# Displacement erases the pulse effect on alloy composition: must it last the whole off-time?

## Result and conventions

- Copper (noble) and nickel deposit from divalent ions. Cathodic partial currents count as positive; $x$ is the atomic fraction of copper in the net deposit of one period.
- Period $T$, duty $g$, peak current density $i_p$, zero external current in the off-time.
- Copper ions cross a stagnant layer of thickness $\delta$ with one effective diffusivity $D$ for the citrate-bound ion, without migration. Concentration is $c_b$ at the outer edge and $c_s$ at the metal. The steady limiting current density is
$$i_N=\frac{2FDc_b}{\delta},\qquad i_N<g\,i_p .$$
- All external charge goes into metal: no hydrogen evolution, no double-layer charging.

**Claim.** If displacement, $\mathrm{Cu^{2+}+Ni\to Cu+Ni^{2+}}$, consumes copper ions at the transport limit through the whole off-time, then
$$x_0=\frac{i_N}{g\,i_p},$$
which is the composition from direct current at the mean density $g\,i_p$.

**Derivation.**

| Interval | Copper | Nickel |
|---|---|---|
| on, fraction $g$ | $i_N$ | $i_p-i_N$ |
| off, fraction $1-g$ | $i_N$ | $-i_N$ |
| period mean | $i_N$ | $g\,i_p-i_N$ |

The means add to $g\,i_p$. Dividing the copper mean by this sum gives $x_0$.

## Where the assumption enters

The off-time row needs $c_s=0$ until the next pulse starts. The assumption under study is therefore: **displacement never pauses**.

To see what a pause costs, multiply $\partial_t c=D\,\partial_z^2c$ by $1-z/\delta$ and integrate over the layer, with $z=0$ at the metal. Two integrations by parts give
$$\frac{d}{dt}\int_0^\delta\Big(1-\frac z\delta\Big)c\,dz=-D\,\partial_zc\big|_{0}+\frac D\delta\,(c_b-c_s).$$
In a periodic state the left side averages to zero. The first term on the right is minus the copper flux into the metal. Hence
$$\langle i_{\rm Cu}\rangle=i_N\Big(1-\frac{\langle c_s\rangle}{c_b}\Big),\qquad x=\frac{i_N}{g\,i_p}\Big(1-\frac{\langle c_s\rangle}{c_b}\Big).$$

The time-averaged surface concentration carries the whole correction. Two limits:

- Uninterrupted displacement: $\langle c_s\rangle=0$, so $x=x_0$.
- No displacement, with on-time and off-time both long compared with $\tau=\delta^2/D$: $c_s$ tends to $c_b$ for the fraction $1-g$ of the period and to zero for the rest. Then $x\to i_N/i_p$.

## First correction

**Dropped assumption.** Let displacement stop a time $s$ before the next pulse, as when deposited copper seals off the nickel. Take $s\ll\tau$ and $s\ll T$. Write $r=i_p/i_N>1$, and let $t=0$ be the moment displacement stops.

**Step 1: pause.** Start from the linear profile $c=c_bz/\delta$. Consumption drops from the limiting flux $J_N=Dc_b/\delta$ to zero. While the disturbance is far from the outer edge, a unit amount per area released at the surface raises $c_s$ by $1/\sqrt{\pi Dt}$ after a time $t$. Integrating over the withheld flux,
$$c_s=2J_N\sqrt{\frac{t}{\pi D}}=2c_b\sqrt{\frac{t}{\pi\tau}},\qquad 0<t<s.$$

**Step 2: pulse.** As long as $c_s>0$, copper is taken to carry all of $i_p$. Consumption steps from zero to $rJ_N$ at $t=s$, so
$$\frac{c_s}{c_b}=\frac{2}{\sqrt{\pi\tau}}\left(\sqrt t-r\sqrt{t-s}\right).$$
This returns to zero at
$$t_*=\frac{r^2}{r^2-1}\,s .$$
Nickel deposition starts at $t_*$, a delay of $s/(r^2-1)$ after the pulse begins. From then on $c_s=0$ until the next pause.

**Step 3: average.** Since $t_*-s=t_*/r^2$,
$$\int_0^{t_*}\frac{c_s}{c_b}\,dt=\frac{4}{3\sqrt{\pi\tau}}\,t_*^{3/2}\Big(1-\frac1{r^2}\Big)=\frac{4s^{3/2}}{3\sqrt{\pi\tau}}\,\frac{r}{\sqrt{r^2-1}} .$$
Dividing by $T$,
$$\boxed{x\simeq\frac{i_N}{g\,i_p}(1-\varepsilon),\qquad \varepsilon=\frac{4}{3\sqrt\pi}\,\frac{s^{3/2}}{T\sqrt\tau}\,\frac{r}{\sqrt{r^2-1}}}$$

**Step 4: earlier periods.** The starting profile in step 1 is linear apart from what earlier pauses left behind. Let $\Delta c$ be the departure from the linear profile. Until it reaches the outer edge,
$$\int z\,\Delta c\,dz=D\int c_s\,dt\propto s^{3/2}.$$
With $c_s$ held at zero afterwards, the flux left at a fixed later time is proportional, to leading order, to this first moment. It thus changes $\varepsilon$ by a relative amount of order $s^{3/2}$ at fixed $T$ and $\tau$, beyond the first correction.

**Why the power is 3/2.** If the on-time copper current stayed at $i_N$, a pause would cost the fraction $s/T$ of the copper. Instead, ions accumulate near the metal during the pause, and part of them deposit after it. The fraction of the withheld copper that is finally lost is
$$\frac{\varepsilon T}{s}=\frac{4}{3\sqrt\pi}\sqrt{\frac s\tau}\,\frac{r}{\sqrt{r^2-1}} .$$

## Size for copper-nickel from citrate

The duty is 20 percent. The bath is a model with these assumed parameters:

- copper concentration $c_b=$ 20 mol/m³
- effective diffusivity $D=$ 500 µm²/s
- layer thickness $\delta=$ 50 µm
- peak current density $i_p=$ 50 mA/cm²
- period $T=$ 1 s
- pause $s=$ 0.1 s

They give $\tau=$ 5 s, $i_N=$ 3.86 mA/cm² and $r=$ 13.0. The mean current density is 10 mA/cm², above $i_N$ as required.

| Quantity | Model value |
|---|---|
| $x_0$, uninterrupted displacement | 0.3859 |
| $\varepsilon$ | 0.0107 |
| $x$ with the pause | 0.3818 |
| $s/T$, loss if on-time copper stayed at $i_N$ | 0.100 |
| share of withheld copper finally lost, $\varepsilon T/s$ | 0.107 |
| $i_N/i_p$, no displacement, long-period limit | 0.0772 |

The pause lowers the copper content by 0.412 atomic percentage points. Nickel deposition begins 0.599 ms after the pulse starts, well inside the on-time of 200 ms.

At fixed $T$, $\tau$ and $r$, doubling a short pause multiplies the correction by $2\sqrt2$. For this model bath, the direct-current composition survives the pause to within 1.07 percent of its value: displacement need not fill the whole off-time, because most of the withheld copper still deposits after the pause.

The copper fraction given by the first correction stays close to $x_0$ as the pause lengthens, while it would fall much faster if the on-time copper current stayed at $i_N$. Both are plotted against $s$ for the model bath, with the period fixed at 1 s, the duty at 20 percent and the peak current density at 50 mA/cm².

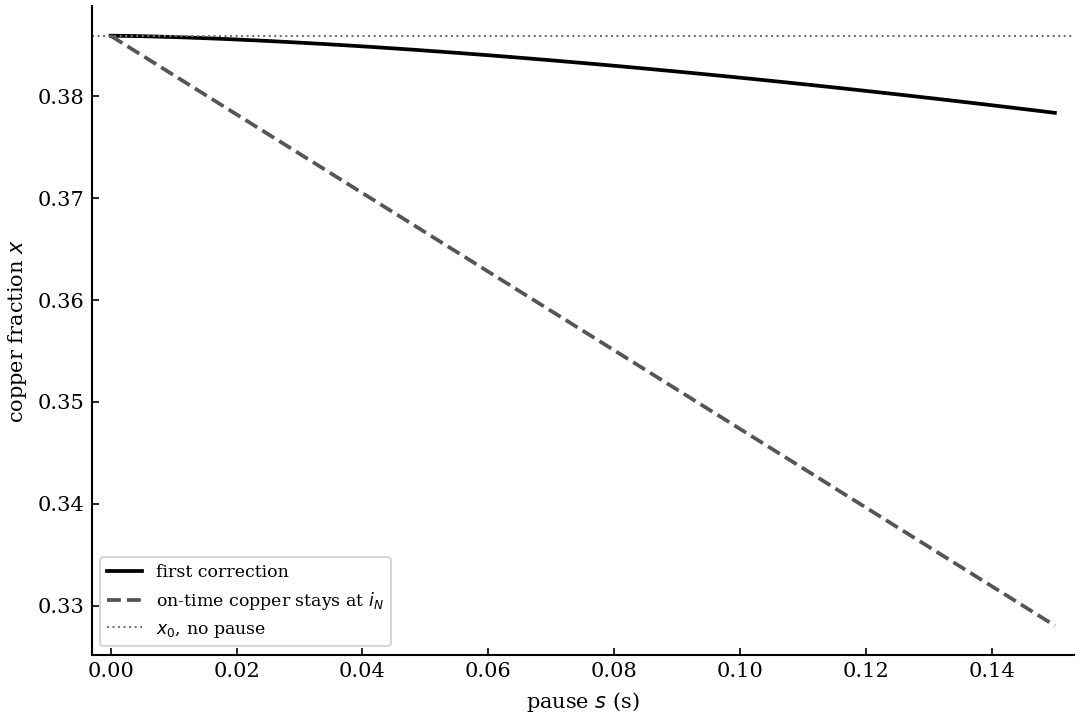

